\section*{Margin comments on the Mott formula and Linde's $Z^2$ rule}

A point charge $Ze$ in an electron gas, screened in the Thomas--Fermi approximation and treated in the first Born approximation, has the transport cross section
\begin{equation}\label{eq:mott}
\sigma_{\mathrm{tr}}=2\pi\left(\frac{Ze_0^2}{2E_F}\right)^{2}G(y),\qquad
G(y)=\ln\left(1+\frac1y\right)-\frac{1}{1+y},\qquad
y=\frac{k_{\mathrm{TF}}^2}{4k_F^2}.
\end{equation}
This is the Mott formula. The residual resistivity per impurity that follows from it is proportional to $Z^2$, and hence the same for $Z$ and $-Z$, which is Linde's rule. Each comment below is attached to one symbol or phrase of this statement; read in order, they derive it.

\paragraph{1. At ``$e_0^2$'' and ``$E_F$'': conventions.}
Units are SI. The electron has mass $m$ and charge $-e$, with $e>0$. We abbreviate $e_0^2=e^2/(4\pi\varepsilon_0)$, so that the Bohr radius is $a_0=\hbar^2/(me_0^2)$. Fourier transforms are defined by $\tilde V(\mathbf q)=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}\,V(\mathbf r)$. Plane waves have energy $E_k=\hbar^2k^2/2m$ and velocity $\mathbf v=\hbar\mathbf k/m$. Filling them with two spin states up to the Fermi wave number $k_F$ gives the electron density $n$, the Fermi energy $E_F$, and the density of states $g$ per volume at $E_F$, both spins included:
\begin{equation}\label{eq:host}
n=\frac{k_F^3}{3\pi^2},\qquad
E_F=\frac{\hbar^2k_F^2}{2m},\qquad
g=\frac{dn}{dE_F}=\frac{3n}{2E_F}=\frac{mk_F}{\pi^2\hbar^2}.
\end{equation}
The Fermi velocity is $v_F=\hbar k_F/m$.

\paragraph{2. At ``a point charge $Ze$'': the premises.}
The number $Z$ is a difference of valences. A host with $z$ conduction electrons per atom has a positive background that carries $ze$ per atom. Replacing a host atom by one of valence $z+Z$ leaves the excess charge $Ze$ at that site. The derivation rests on five premises, which are its range of validity.
\begin{enumerate}
\item The host is jellium at zero temperature: electrons with the dispersion $E_k$ move in a rigid uniform background and interact through their mean electrostatic field.
\item An impurity is a fixed point charge $Ze$, without core structure or spin, and leaves the background undisturbed.
\item The electron density responds locally to the potential (Thomas--Fermi approximation). This response is taken to first order in the potential at all distances.
\item Scattering is calculated to lowest order in the screened potential (first Born approximation).
\item The impurities have number density $n_i$ and independent, uniformly distributed positions. They are dilute, $n_i\ll n$ and $k_F\Lambda\gg1$ with $\Lambda$ the transport mean free path. Transport obeys the Boltzmann equation, to first order in a static uniform field, with the impurities as the sole scatterers.
\end{enumerate}

\paragraph{3. At ``screened'': where $k_{\mathrm{TF}}$ comes from.}
Put one impurity at the origin. Let $\phi$ be the total electrostatic potential and $V=-e\phi$ the potential energy of an electron. In equilibrium the local Fermi energy plus $V$ is constant in space, and far from the impurity it equals $E_F$. Expanding to first order in the density change $\delta n$ gives
\begin{equation}\label{eq:local}
\frac{\hbar^2}{2m}\left[3\pi^2(n+\delta n)\right]^{2/3}+V=E_F
\quad\Longrightarrow\quad \delta n(\mathbf r)=-g\,V(\mathbf r).
\end{equation}
The background cancels the charge of the uniform gas, so Poisson's equation reads $\varepsilon_0\nabla^2\phi=-Ze\,\delta(\mathbf r)+e\,\delta n$. Multiply it by $-e/\varepsilon_0$ and insert \eqref{eq:local}:
\begin{equation}\label{eq:poisson}
\left(\nabla^2-k_{\mathrm{TF}}^2\right)V=4\pi Ze_0^2\,\delta(\mathbf r),\qquad
k_{\mathrm{TF}}^2=4\pi e_0^2\,g=\frac{4k_F}{\pi a_0}.
\end{equation}
The Fourier transformation replaces $\nabla^2$ by $-q^2$. The solution that vanishes at infinity is therefore
\begin{equation}\label{eq:yukawa}
\tilde V(q)=-\frac{4\pi Ze_0^2}{q^2+k_{\mathrm{TF}}^2},\qquad
V(r)=-\frac{Ze_0^2}{r}\,e^{-k_{\mathrm{TF}}r}.
\end{equation}
A positive $Z$ attracts electrons. The screening cloud holds $\int d^3r\,\delta n=-g\tilde V(0)=Z$ electrons, so impurity and cloud together are neutral. Because \eqref{eq:poisson} is linear, $Z$ sets the strength of the potential and does not enter its range. The parameter $y$ of \eqref{eq:mott} is thus a property of the host:
\begin{equation}\label{eq:y}
y=\frac{1}{\pi k_Fa_0},\qquad
\frac{e_0^2}{2E_F}=\frac{1}{a_0k_F^2}=\frac{\pi y}{k_F}.
\end{equation}

\paragraph{4. At ``per impurity'': why rates add.}
Take $N_i=n_iL^3$ impurities at positions $\mathbf R_j$ in a periodic box of volume $L^3$. The matrix element of their total potential between normalised plane waves $\mathbf k$ and $\mathbf k'=\mathbf k+\mathbf q$ is $L^{-3}\,\tilde V(q)\sum_j e^{-i\mathbf q\cdot\mathbf R_j}$. The squared modulus of the sum contains $N_i$ diagonal terms, each equal to one, and cross terms $e^{-i\mathbf q\cdot(\mathbf R_j-\mathbf R_{j'})}$ with $j\ne j'$. For $\mathbf q\ne0$ each cross term averages to zero, because the positions are independent and uniform. The case $\mathbf q=0$ leaves the state unchanged and is no transition. Fermi's golden rule then gives the averaged rate
\begin{equation}\label{eq:golden}
W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac{n_i}{L^3}\,|\tilde V(q)|^2\,\delta(E_k-E_{k'}).
\end{equation}
The scattering is elastic, and the rate is symmetric in $\mathbf k$ and $\mathbf k'$.

\paragraph{5. At ``Born approximation'': from rate to cross section.}
The potential does not act on spin, so the sum over final states carries no factor of two. The number of final states in the solid angle $d\Omega$ and the energy interval $dE$ is $L^3(2\pi)^{-3}(mk/\hbar^2)\,dE\,d\Omega$. Integrating \eqref{eq:golden} over the final energy gives the rate into $d\Omega$,
\begin{equation}\label{eq:born}
n_i\,\frac{mk}{4\pi^2\hbar^3}\,|\tilde V(q)|^2\,d\Omega=n_i\,v\,f_1^2\,d\Omega,\qquad
f_1=-\frac{m\,\tilde V(q)}{2\pi\hbar^2}.
\end{equation}
A rate divided by $n_iv$ is a cross section, so $d\sigma/d\Omega=f_1^2$. The real quantity $f_1$ is the first Born amplitude, with the sign that belongs to an outgoing wave $f\,e^{ikr}/r$. For the scattering angle $\theta$ between two wave vectors of equal length, $q=2k\sin(\theta/2)$.

\paragraph{6. At ``transport'': the weight $1-\cos\theta$.}
Let $F_{\mathbf k}$ be the occupation of a state. Since the rate is symmetric, the products of occupations that express Pauli blocking cancel in the collision term:
\begin{equation}\label{eq:collision}
\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\left[F_{\mathbf k'}(1-F_{\mathbf k})-F_{\mathbf k}(1-F_{\mathbf k'})\right]
=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\left(F_{\mathbf k'}-F_{\mathbf k}\right).
\end{equation}
Write $F_{\mathbf k}=F^0(E_k)+\delta F_{\mathbf k}$, with $F^0$ the Fermi step. The part $F^0$ drops out of \eqref{eq:collision} because the collisions conserve energy. An electric field $\boldsymbol{\mathcal E}$ drives $\hbar\dot{\mathbf k}=-e\boldsymbol{\mathcal E}$, and the stationary Boltzmann equation to first order in the field is
\begin{equation}\label{eq:boltzmann}
-e\,\boldsymbol{\mathcal E}\cdot\mathbf v\,\frac{dF^0}{dE}
=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\left(\delta F_{\mathbf k'}-\delta F_{\mathbf k}\right).
\end{equation}
The left side is proportional to $\hat{\mathbf k}\cdot\boldsymbol{\mathcal E}$, where the hat denotes a unit vector, so try $\delta F_{\mathbf k}=A(E_k)\,\hat{\mathbf k}\cdot\boldsymbol{\mathcal E}$. Split $\hat{\mathbf k}'$ into $\hat{\mathbf k}\cos\theta$ and a part perpendicular to $\hat{\mathbf k}$. The rate does not depend on the azimuth about $\hat{\mathbf k}$, so the perpendicular part sums to zero. The right side of \eqref{eq:boltzmann} becomes $-\delta F_{\mathbf k}/\tau$, with
\begin{equation}\label{eq:tau}
\frac1\tau=n_i\,v\,\sigma_{\mathrm{tr}},\qquad
\sigma_{\mathrm{tr}}=\int d\Omega\,(1-\cos\theta)\,\frac{d\sigma}{d\Omega}.
\end{equation}
Hence $\delta F_{\mathbf k}=e\tau\,\boldsymbol{\mathcal E}\cdot\mathbf v\,dF^0/dE$ solves the equation. The relaxation time is here a consequence of elastic scattering by a spherical potential in an isotropic band, and needs no further assumption. In the weight, the $1$ counts electrons scattered out of $\mathbf k$ and the $\cos\theta$ those scattered into it.

\paragraph{7. At ``$k_F$'': why the Fermi surface sets the energy.}
The current density is $\mathbf j=-2eL^{-3}\sum_{\mathbf k}\mathbf v\,\delta F_{\mathbf k}$, where the factor two counts spin. At zero temperature $dF^0/dE=-\delta(E-E_F)$, which fixes the energy at $E_F$. The angular average of $\mathbf v\,(\mathbf v\cdot\boldsymbol{\mathcal E})$ on the Fermi sphere is $v_F^2\boldsymbol{\mathcal E}/3$, so $\mathbf j=e^2\tau\,(gv_F^2/3)\,\boldsymbol{\mathcal E}$. By \eqref{eq:host}, $gv_F^2/3=n/m$. The resistivity is therefore
\begin{equation}\label{eq:rho}
\rho=\frac{m}{ne^2\tau}=\frac{n_i}{n}\,\frac{\hbar k_F}{e^2}\,\sigma_{\mathrm{tr}},
\end{equation}
with $\tau$ and $\sigma_{\mathrm{tr}}$ taken at $k=k_F$. The mean free path is $\Lambda=v_F\tau=1/(n_i\sigma_{\mathrm{tr}})$. Neutrality shifts the mean electron density of the alloy by $Zn_i$. As \eqref{eq:rho} already contains one factor $n_i$, this shift enters at order $n_i^2$, and to first order $n$ and $k_F$ keep their host values.

\paragraph{8. At ``$G(y)$'': the angular integral.}
Use the variable $s=\sin^2(\theta/2)$, which runs from $0$ to $1$. Then $q^2=4k_F^2s$ and $(1-\cos\theta)/2=s$, and integration over the azimuth gives $d\Omega=4\pi\,ds$. Equations \eqref{eq:yukawa}, \eqref{eq:y} and \eqref{eq:born} yield
\begin{equation}\label{eq:amplitude}
f_1=\frac{2Z}{a_0\,(q^2+k_{\mathrm{TF}}^2)}
=\frac{Ze_0^2}{4E_F}\,\frac{1}{s+y}
=\frac{\pi Z}{2k_F}\,\frac{y}{s+y}.
\end{equation}
Insert the middle form in \eqref{eq:tau}:
\begin{equation}\label{eq:sint}
\sigma_{\mathrm{tr}}=8\pi\left(\frac{Ze_0^2}{4E_F}\right)^{2}\int_0^1\frac{s\,ds}{(s+y)^2}.
\end{equation}
Writing $s=(s+y)-y$ in the numerator splits the integrand into two elementary terms:
\begin{equation}\label{eq:G}
\int_0^1\frac{s\,ds}{(s+y)^2}
=\left[\ln(s+y)+\frac{y}{s+y}\right]_0^1
=\ln\left(1+\frac1y\right)-\frac{1}{1+y}=G(y).
\end{equation}
The prefactor in \eqref{eq:sint} equals $2\pi(Ze_0^2/2E_F)^2$, and the Mott formula \eqref{eq:mott} is proved. The function $G$ is positive because its integrand is. For $y\to0$ it behaves as $\ln(1/y)-1$, so removing the screening at fixed $E_F$ makes the resistivity diverge logarithmically. The same integration without the weight $1-\cos\theta$ gives the total cross section,
\begin{equation}\label{eq:total}
\sigma=\pi\left(\frac{Ze_0^2}{2E_F}\right)^{2}\frac{1}{y(1+y)}.
\end{equation}

\paragraph{9. At ``proportional to $Z^2$'': Linde's rule.}
Let $x$ be the fraction of atoms that are impurities, so that $n_i/n=x/z$. Combining \eqref{eq:mott}, \eqref{eq:y} and \eqref{eq:rho} gives
\begin{equation}\label{eq:linde}
\rho=B\,x\,Z^2,\qquad
B=\frac{2\pi^3}{z}\,\frac{\hbar}{e^2k_F}\,y^2\,G(y).
\end{equation}
The coefficient $B$ is fixed by the density and valence of the host. Two premises produce the square: linear screening makes $\tilde V$ proportional to $Z$ with a range independent of $Z$, and the Born rate is quadratic in $\tilde V$. In one host and at equal concentration, a valence difference of $\pm2$ therefore gives four times the resistivity of a difference of $\pm1$.

For a random mixture of impurity species $\alpha$, the cross terms of comment 4 vanish as before, and $\rho=B\sum_\alpha x_\alpha Z_\alpha^2$. Opposite charges at independent positions thus add their resistivities, even when their mean charge is zero.

\paragraph{10. At ``Thomas--Fermi'' with ``Born'': the two agree on the screening charge.}
For independent electrons at zero temperature in a short-ranged spherical potential, the Friedel sum rule gives the number of displaced electrons as $(2/\pi)\sum_l(2l+1)\delta_l$, where $\delta_l$ are the phase shifts at $k_F$. To first order in the phase shifts, the partial-wave expansion of the amplitude is $f_1=k_F^{-1}\sum_l(2l+1)\,\delta_l\,P_l(\cos\theta)$, with $P_l$ the Legendre polynomials. Set $\theta=0$, where $P_l=1$ and $s=0$, and use \eqref{eq:amplitude}:
\begin{equation}\label{eq:friedel}
\frac2\pi\sum_{l=0}^{\infty}(2l+1)\,\delta_l=\frac2\pi\,k_F\,f_1(0)=Z.
\end{equation}
The scattered waves displace the same number of electrons as the cloud of comment 3 holds. With another screening wave number $\mu$ in place of $k_{\mathrm{TF}}$, the sum would be $Zk_{\mathrm{TF}}^2/\mu^2$, so neutrality at this order requires $\mu=k_{\mathrm{TF}}$. Projecting $f_1$ on $P_0$ gives the $s$-wave phase shift,
\begin{equation}\label{eq:delta}
\delta_0=k_F\int_0^1 f_1\,ds=\frac{\pi Z}{2}\,y\,\ln\left(1+\frac1y\right).
\end{equation}
The amplitude and the phase shifts change sign with $Z$; the sign is lost when the amplitude is squared.

\paragraph{11. At ``the same for $Z$ and $-Z$'': the order at which this holds.}
Keep the potential \eqref{eq:yukawa} fixed, write $U=\frac{2m}{\hbar^2}\,V$, and take the second term of the Born series in the forward direction. With $\mathbf R=\mathbf r-\mathbf r'$ and $|\mathbf k|=k_F$ it is
\begin{equation}\label{eq:second}
f_2(0)=\frac{1}{16\pi^2}\int d^3R\,\frac{e^{ik_FR}}{R}\,e^{-i\mathbf k\cdot\mathbf R}\int d^3r\,U(\mathbf r)\,U(\mathbf r-\mathbf R).
\end{equation}
The inner integral is a convolution, with Fourier transform $(8\pi Z/a_0)^2/(q^2+k_{\mathrm{TF}}^2)^2$. Differentiating the transform pair \eqref{eq:yukawa} with respect to $k_{\mathrm{TF}}^2$ shows that it equals $8\pi Z^2e^{-k_{\mathrm{TF}}R}/(a_0^2k_{\mathrm{TF}})$. The integral over the directions of $\mathbf R$ supplies $4\pi\sin(k_FR)/(k_FR)$, and so
\begin{equation}\label{eq:f2}
f_2(0)=\frac{2Z^2}{a_0^2k_{\mathrm{TF}}k_F}\int_0^\infty dR\,e^{(ik_F-k_{\mathrm{TF}})R}\sin(k_FR)
=\frac{2Z^2}{a_0^2k_{\mathrm{TF}}^2\,(k_{\mathrm{TF}}-2ik_F)}.
\end{equation}
Its imaginary part equals $k_F\sigma/4\pi$ with $\sigma$ from \eqref{eq:total}, as the optical theorem demands. Its real part interferes with $f_1$:
\begin{equation}\label{eq:odd}
|f(0)|^2=f_1(0)^2\left[1+2\eta Z+O(Z^2)\right],\qquad
\eta=\frac{\mathrm{Re}\,f_2(0)}{Z\,f_1(0)}=\frac{\pi\,y^{3/2}}{2\,(1+y)}.
\end{equation}
Since $\eta>0$, the term of order $Z^3$ strengthens forward scattering by an attractive impurity and weakens it for a repulsive one. The evenness of $d\sigma/d\Omega$ in $Z$, from which \eqref{eq:linde} takes its independence of sign, is thus a property of the order $Z^2$.

\paragraph{12. Numerical illustration: Mg and Si in Al.}
Represent aluminium by a model jellium with an assumed valence $z=3$ and an assumed electron density $n=180\,\mathrm{nm}^{-3}$. Magnesium is represented by $Z=-1$ and silicon by $Z=+1$, each at a concentration $x$ of 1 atomic per cent. All the following values belong to this model.

Equations \eqref{eq:host} and \eqref{eq:poisson} give $k_F=17.5\,\mathrm{nm}^{-1}$, $E_F=11.6\,\mathrm{eV}$ and $k_{\mathrm{TF}}=20.5\,\mathrm{nm}^{-1}$. Hence $y=0.344$, $G(y)=0.618$ and $e_0^2/2E_F=0.0619\,\mathrm{nm}$. The first-order $s$-wave phase shift \eqref{eq:delta} is $-0.737$ rad for Mg and $+0.737$ rad for Si. The coefficient in \eqref{eq:odd} is $2\eta=0.47$: at fixed potential, the $Z^3$ term lowers the forward cross section of Mg, and raises that of Si, by this fraction of the first Born value.

The plot below shows the first Born cross sections $\sigma_{\mathrm{tr}}$ and $\sigma$ against $y$, both in units of $2\pi(Ze_0^2/2E_F)^2$, so that the transport curve is $G(y)$. For weak screening the scattering is mostly forward and the weight $1-\cos\theta$ suppresses it, so $\sigma_{\mathrm{tr}}$ grows only logarithmically as $y\to0$ while $\sigma$ grows as $1/y$; for strong screening the scattering becomes isotropic and the curves merge. The aluminium model, marked at $y=0.344$, lies between these limits, with $\sigma_{\mathrm{tr}}/\sigma=0.57$.

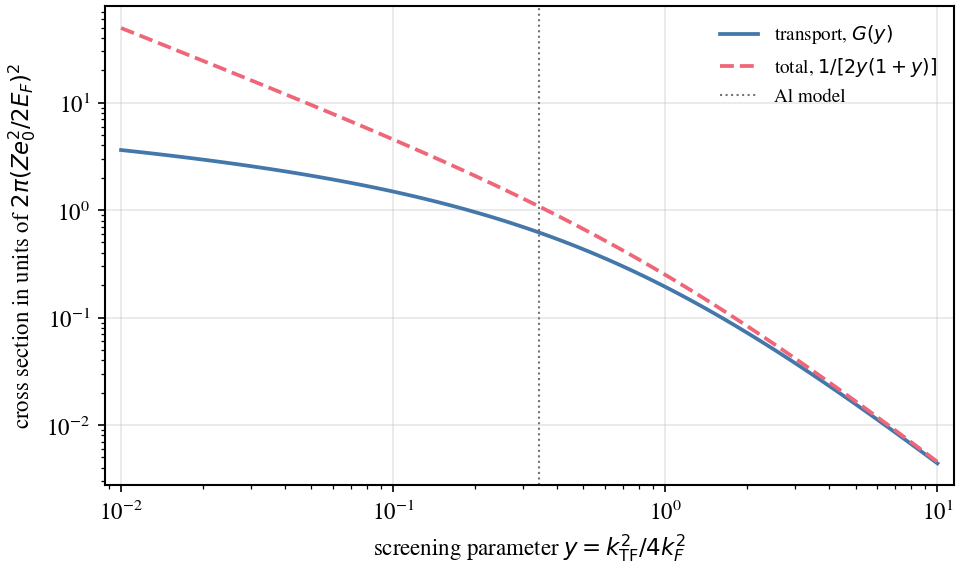

At order $Z^2$ the Mott formula gives the two impurities the same transport cross section, $\sigma_{\mathrm{tr}}=0.0149\,\mathrm{nm}^2$. With $n_i=xn/z=0.60\,\mathrm{nm}^{-3}$, the mean free path is $\Lambda=112\,\mathrm{nm}$ and the relaxation time is $\tau=55.3\,\mathrm{fs}$. The product $k_F\Lambda=1954$ meets the condition $k_F\Lambda\gg1$ of the fifth premise. Equation \eqref{eq:linde} gives the residual resistivity of the model at this concentration,
\begin{equation}\label{eq:result}
\rho_{\mathrm{Mg}}=\rho_{\mathrm{Si}}=0.356\;\mu\Omega\,\mathrm{cm}.
\end{equation}